# Hull cell with a steep cathode: why do the anode corners drop out of the primary current distribution?

I plate copper, the wiring metal, from a copper(II) bath in a trapezoidal Hull cell. The anode stands at right angles to two parallel insulating walls. The cathode is oblique and meets the short wall at an interior angle $\beta=$ 150° and the long wall at $\pi-\beta$. The anode is 60 mm wide, the short wall is 30 mm long, the mean cathode current density is 20 mA/cm² and the run lasts 600 s.

I was told to map the cell to a half plane, with the cathode ends at $t_1$ and $t_2$, and to use

$$i=C\left|\frac{t-t_2}{t-t_1}\right|^{\beta/\pi-1/2}.$$

Why is there no trace of the anode corners? Can the formula be obtained in two different ways? And how uneven is my deposit?

---

# Answer

The anode corners drop out because the current there runs parallel to the walls and perpendicular to the anode, and at a right angle these are the same direction. The first derivation shows this as a cancellation of factors, the second as a statement about field directions.

## Setup and conventions

The bath has uniform conductivity $\kappa$, and nothing varies along the depth of the cell. The potential $\phi$ in the solution then obeys $\nabla^2\phi=0$, and the current density is $-\kappa\nabla\phi$. In the primary distribution $\phi$ is constant along each electrode, and its normal derivative vanishes on the walls.

Put the anode on $x=0$ and the walls parallel to the $x$ axis, the short one at the bottom. The cathode rises to the right from the end of the short wall, at an angle $\pi-\beta$ to the $x$ axis.

Let $z=x+iy$, and let $w=\phi+i\psi$ be analytic in the cell. Then

$$\frac{dw}{dz}=\frac{\partial\phi}{\partial x}-i\frac{\partial\phi}{\partial y},\qquad \left|\frac{dw}{dz}\right|=|\nabla\phi| .$$

On an electrode $\nabla\phi$ is purely normal, so the magnitude of the current density is $i=\kappa|dw/dz|$. (As a factor in complex numbers, $i$ is the imaginary unit.) On a wall $\psi$ is constant.

Map the upper half plane of $t$ conformally onto the cell, with real corner points $t_1<t_2<t_3<t_4$:

| Point | Corner | Interior angle |
|---|---|---|
| $t_1$ | cathode and short wall | $\beta$ |
| $t_2$ | cathode and long wall | $\pi-\beta$ |
| $t_3$ | long wall and anode | $\pi/2$ |
| $t_4$ | anode and short wall | $\pi/2$ |

The cathode is $t_1<t<t_2$, and the point at infinity lies on the short wall. I write $p=\beta/\pi-1/2$.

## Derivation 1: two Schwarz–Christoffel maps

**The cell.** The Schwarz–Christoffel theorem gives each corner of interior angle $\alpha_k$ a factor $(t-t_k)^{\alpha_k/\pi-1}$. With a constant $M$,

$$\frac{dz}{dt}=M\,(t-t_1)^{\beta/\pi-1}(t-t_2)^{-\beta/\pi}(t-t_3)^{-1/2}(t-t_4)^{-1/2}.$$

**The potential.** Try the function $w$ defined by

$$\frac{dw}{dt}=N\,\big[(t-t_1)(t-t_2)(t-t_3)(t-t_4)\big]^{-1/2}.$$

As $t$ moves right along the real axis and passes above $t_k$, the argument of $t-t_k$ drops from $\pi$ to 0. The direction of $dw$ therefore turns by $\pi/2$ at each corner point. Between corners it is fixed. So $w$ moves alternately parallel to the imaginary and to the real axis.

Choose the phase of $N$ so that the motion is parallel to the imaginary axis on $t_1<t<t_2$. It is then so on $t_3<t<t_4$ as well. Hence $\operatorname{Re}w$ is constant on each electrode, and $\operatorname{Im}w$ is constant on each wall. The short wall passes through infinity, where $dw/dt$ falls off as $t^{-2}$, so $w$ has no jump there.

The size and sign of $N$ and an additive constant adjust the two electrode potentials. The resulting $\operatorname{Re}w$ is bounded, harmonic and meets every boundary condition. The bounded solution of this mixed problem is unique, so $\operatorname{Re}w=\phi$.

**The quotient.** Divide the two derivatives. The factors of $t_3$ and $t_4$ are the same in both and cancel:

$$\frac{dw}{dz}=\frac NM\,(t-t_1)^{1/2-\beta/\pi}(t-t_2)^{\beta/\pi-1/2}
=\frac NM\left(\frac{t-t_2}{t-t_1}\right)^{p}.$$

Taking the modulus and setting $C=\kappa|N/M|$ gives

$$\boxed{\,i=C\left|\frac{t-t_2}{t-t_1}\right|^{\beta/\pi-1/2}\,}$$

## Derivation 2: field directions and Liouville's theorem

This route uses neither of the two product formulas. It starts from the field $f=dw/dz$ itself.

**Directions on the boundary.** On both walls $\partial\phi/\partial y=0$, because $y$ is the normal direction. On the anode $\partial\phi/\partial y=0$ too, because $y$ is the tangential direction and $\phi$ is constant. So $f$ is real on three of the four sides.

On the cathode let $\gamma=\pi-\beta$. The gradient is normal to the tangent $(\cos\gamma,\sin\gamma)$, so $\nabla\phi=g\,(\sin\gamma,-\cos\gamma)$ with real $g$, and

$$f=g(\sin\gamma+i\cos\gamma)=g\,e^{i(\pi/2-\gamma)}=g\,e^{i\pi p}.$$

**A function with the same directions.** Let

$$G(t)=\left(\frac{t-t_2}{t-t_1}\right)^{p},$$

with the argument of the bracket between 0 and $\pi$. This is possible since $t_1<t_2$ makes the bracket map the upper half plane to itself. The bracket is negative on the cathode, where $G=|G|e^{i\pi p}$. It is positive on the other three sides, where $G>0$. Thus $Q=f/G$ is real on all four sides.

**Behaviour at the corners.** Each corner joins an electrode to a wall. Put $u=(t-t_k)^{1/2}$, which turns a half disc around $t_k$ into a quarter disc. On one straight edge $\operatorname{Re}w$ is constant, on the other $\operatorname{Im}w$. Reflection in both edges continues $w$ to a full disc without its centre. Since $\phi$ is bounded, the centre is a removable singularity, and $w$ is a power series in $u$. Hence $dw/dt=O(|t-t_k|^{-1/2})$.

The function $(z-z_k)^{\pi/\alpha_k}$ straightens the corner at $z_k$. By reflection it is analytic and one-to-one in $t$ near $t_k$, so it has a simple zero there. Therefore $|dz/dt|$ behaves as a nonzero constant times $|t-t_k|^{\alpha_k/\pi-1}$, and

$$f=\frac{dw/dt}{dz/dt}=O\!\left(|t-t_k|^{1/2-\alpha_k/\pi}\right).$$

The exponent is $-p$ at $t_1$, $+p$ at $t_2$, and 0 at $t_3$ and $t_4$. These are the exponents of $G$ at the same points, so $Q$ is bounded near all four.

**Conclusion.** Since $Q$ is real on the real axis, $Q(\bar t)=\overline{Q(t)}$ continues it to the lower half plane. The four corner points are removable singularities because $Q$ is bounded there. At infinity $G\to1$, and $f$ is finite because that point lies inside a straight wall. So $Q$ is analytic and bounded in the whole plane, and by Liouville's theorem it is a constant $Q_0$. Hence $f=Q_0G$, and $i=\kappa|f|$ is the boxed formula with $C=\kappa|Q_0|$.

## What each route assumes

**Both** assume uniform conductivity, a cell that is the same at every depth, perfectly insulating walls and a constant solution potential along each electrode. The last premise leaves out any overpotential that varies along the electrode. Both also use a conformal map from the half plane to the cell that extends continuously to the boundary.

**Derivation 1** assumes the Schwarz–Christoffel theorem and the uniqueness of the bounded solution. It also supplies $dz/dt$, which is needed to turn $t$ into a position on the cathode.

**Derivation 2** assumes that a bounded potential exists, and uses the reflection principle and Liouville's theorem. It gives the field as a function of $t$, but no positions.

The right angles at the anode matter in both. An anode corner of angle $\alpha_k$ would leave a factor $|t-t_k|^{1/2-\alpha_k/\pi}$, which is 1 for $\alpha_k=\pi/2$.

## Your cell

**A simpler variable.** Let

$$s=\lambda\,\frac{t_2-t}{t-t_1},\qquad \lambda=\frac{t_4-t_1}{t_4-t_2}.$$

The cathode becomes $s>0$, with the acute end at $s=0$ and the obtuse end at $s=\infty$. The anode corners $t_3$ and $t_4$ go to $-q$ and $-1$, with $0<q<1$. Substitution into $dz/dt$, with $b=\beta/\pi$ and a length $A$, gives

$$\left|\frac{dz}{ds}\right|=A\,|s|^{-b}\,|s+q|^{-1/2}\,|s+1|^{-1/2},\qquad i=C_s\,s^{p},\quad C_s=C\lambda^{-p}.$$

**Fixing $q$.** Integrate over the anode, $-1<s<-q$, for its width $H$, and over $s<-1$ for the short wall $a$:

$$H=\pi A\,\Phi,\qquad \Phi={}_2F_1\!\left(\tfrac12,b;1;1-q\right),$$

$$a=A\,\mathrm B\!\left(b,\tfrac12\right)\,{}_2F_1\!\left(\tfrac12,b;b+\tfrac12;q\right).$$

Here $\mathrm B$ is the beta function. Both hypergeometric series have positive coefficients, so $a/H$ rises with $q$. For $\beta\ge\pi/2$ it runs from 0 to infinity, and one $q$ fits each cell. Yours has $q=$ 0.315.

**Fixing $C_s$.** The cathode length is $L=H/\sin\beta=$ 120 mm. The current per unit depth is

$$\int i\,|dz|=C_sA\int_0^\infty\frac{ds}{\sqrt{s(s+q)(s+1)}}=2C_sA\,K(1-q),$$

where $K(m)=\int_0^{\pi/2}(1-m\sin^2\theta)^{-1/2}d\theta$. Dividing by $L$ gives the mean $\bar\imath$, so

$$\frac{i}{\bar\imath}=\frac{\pi\,\Phi}{2\,K(1-q)\sin\beta}\;s^{p}.$$

**Positions.** Let $s=v^n$ with $n=1/(1-b)$. For your angle $p=1/3$, $n=$ 6 and $np=2$. The distance from the acute end is

$$d=nA\int_0^{v}\frac{dv'}{\sqrt{(q+v'^n)(1+v'^n)}},\qquad i=C_s v^{np}=C_s v^2 .$$

For the deposit, take two electrons per copper atom and let all the current reduce copper. The mass per area after a time $\tau$ is then $i\tau m_{\rm Cu}/(2e)$, with $m_{\rm Cu}=$ 63.546 amu. Distances $x$ in the table start at the obtuse end, next to the short wall.

| $x/L$ | $i/\bar\imath$ | $i$ (mA/cm²) | Copper (mg/cm²) |
|---|---|---|---|
| 0.1 | 2.38 | 47.6 | 9.40 |
| 0.3 | 1.12 | 22.3 | 4.41 |
| 0.5 | 0.544 | 10.9 | 2.15 |
| 0.7 | 0.195 | 3.90 | 0.770 |
| 0.9 | 0.0216 | 0.433 | 0.0855 |

The current density falls steadily from the obtuse end to the acute end, because $s$ does and $p>0$. It passes through its mean at $x/L=$ 0.333. The half of the cathode nearer the obtuse end receives 91.0 % of the copper.

The plot below shows $i/\bar\imath$ along your cathode, for $\beta=$ 150°, an anode 60 mm wide and a short wall of 30 mm. The curve drops steeply near the obtuse end, crosses the mean at the marked position and flattens out towards zero at the acute end.

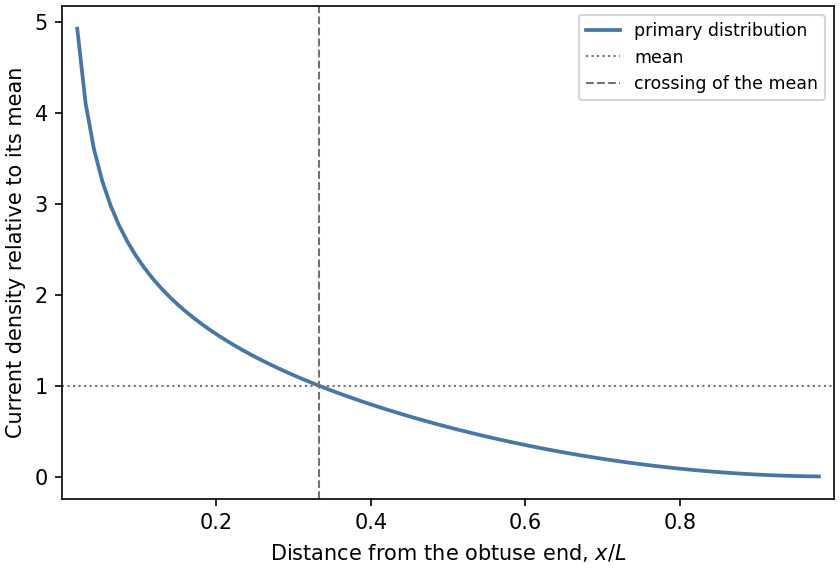

**The two ends.** For small $s$ the integral gives $d\propto v$, so $i\propto d^{2}$ and the current vanishes at the acute corner. For large $s$ the remaining distance is $x\propto v^{-5}$, so $i\propto x^{-2/5}$. The current density diverges at the obtuse corner, but its integral stays finite because the exponent is greater than $-1$.